# How far must a computer remember an electron gas?

Programs that calculate the behaviour of electrons often store a table called the density matrix, $\rho$. Each entry links two points in space and says how strongly the quantum state of the electrons connects them. If every point is paired with every other, doubling the volume makes the table four times as large. If links beyond some cut-off radius can be dropped, doubling the volume only doubles it. Large calculations become affordable this way, so the choice of radius matters.

The figure shows how the links fade in a uniform gas of electrons that ignore each other's repulsion, a simplification that real electrons don't share. The separation $r$ is measured in thermal wavelengths $\lambda$, about 0.59 nm at 15 800 K. The strength is divided by the electron density $n_F$, so it starts at 1. The ratio of chemical potential $\mu$ to temperature $T$ (as an energy) sets how full the quantum states are: the lowest is 27% occupied in panel (a) and 0.7% in panel (b).

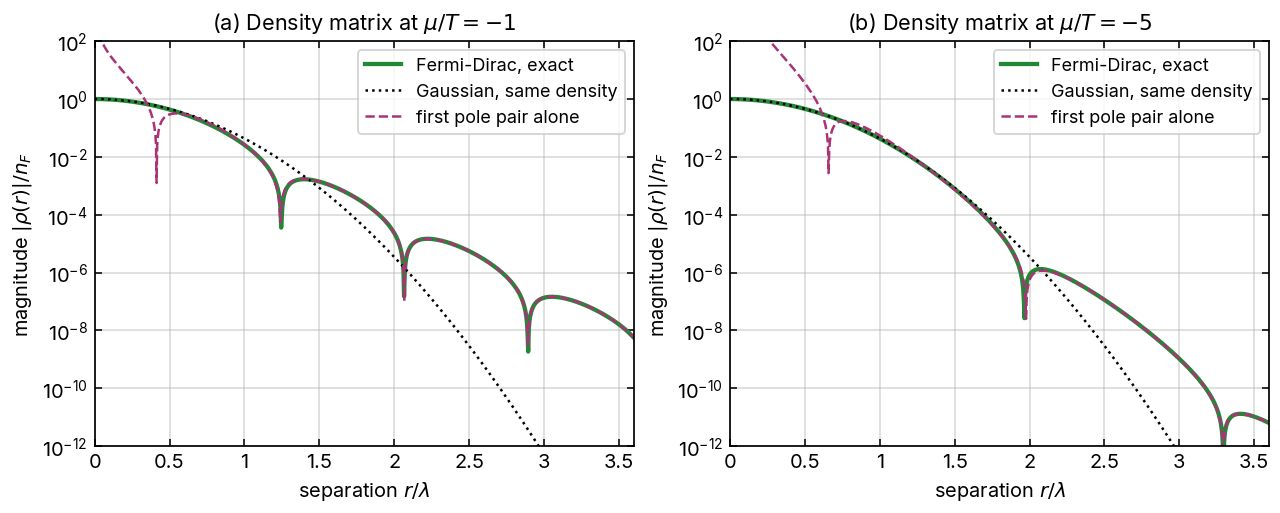

## Pricing a cut-off

Suppose we drop every link weaker than $10^{-6}$. The dotted curve is the classical answer, a Gaussian $e^{-\pi r^2/\lambda^2}$, and it passes $10^{-6}$ at $r\approx2.1\lambda$. Now follow the green curve in panel (a) along the same grid line. It dips below the line in a narrow notch, where $\rho$ changes sign, and then climbs back above it. The safe radius $R$ is where green goes under the line for the last time. Read it off before going on.

The storage isn't plotted, but it follows from $R$. Place grid points $\lambda/10$ apart. Each point then keeps as many partners as there are small cubes in a sphere of radius $R$:

$$N\approx\frac{4\pi}{3}\left(\frac{10R}{\lambda}\right)^3\approx4200\left(\frac{R}{\lambda}\right)^3 .$$

The dotted curve gives about 39 000 partners. Your green radius should give roughly twice as many. A modest shift along the axis becomes a large bill because volume grows as the cube of the radius.

In panel (b) the two curves make their final descent through $10^{-6}$ at nearly the same place, so the classical estimate of the storage is almost right.

## Where the extra links come from

Electrons obey the exclusion principle: a quantum state holds at most one electron of each spin. Compared with the classical rule, this lowers the occupation, most of all for the slowest electrons. The first correction to $\rho$ is therefore subtracted, and it has the shape $e^{-\pi r^2/(2\lambda^2)}$, a wider Gaussian than the classical one. However small it starts, it must catch up at some distance. Near that distance the two nearly cancel, which produces the first green notch. In the emptier gas the correction starts much smaller and needs longer to catch up; compare the positions of the first notch in the two panels.

Further out, still wider corrections join in. Together they build a tail that oscillates while it decays roughly exponentially. The dashed curve is a short formula for this tail, and beyond the first green notch in panel (a) it lies on the exact result.

## Reading past the edge

The regular tail lets you price a cut-off that the figure doesn't reach. In panel (a), compare the tops of neighbouring green humps after the first notch: each is about 100 times lower than the one before. Making the tolerance 100 times stricter therefore pushes the safe radius out by about one notch spacing.

For a tolerance of $10^{-10}$, start from your $R$ and add two spacings. You should land near $4.3$ to $4.4\lambda$, beyond the right edge of the plot. The dotted curve reaches $10^{-10}$ at about $2.7\lambda$. The ratio of stored partners is then

$$\left(\frac{4.35}{2.7}\right)^3\approx4.2 .$$

At $10^{-6}$ the classical estimate was short by a factor of about two; at $10^{-10}$ it is short by about four. The stricter the tolerance, the more of the storage goes to links that exist because electrons exclude one another.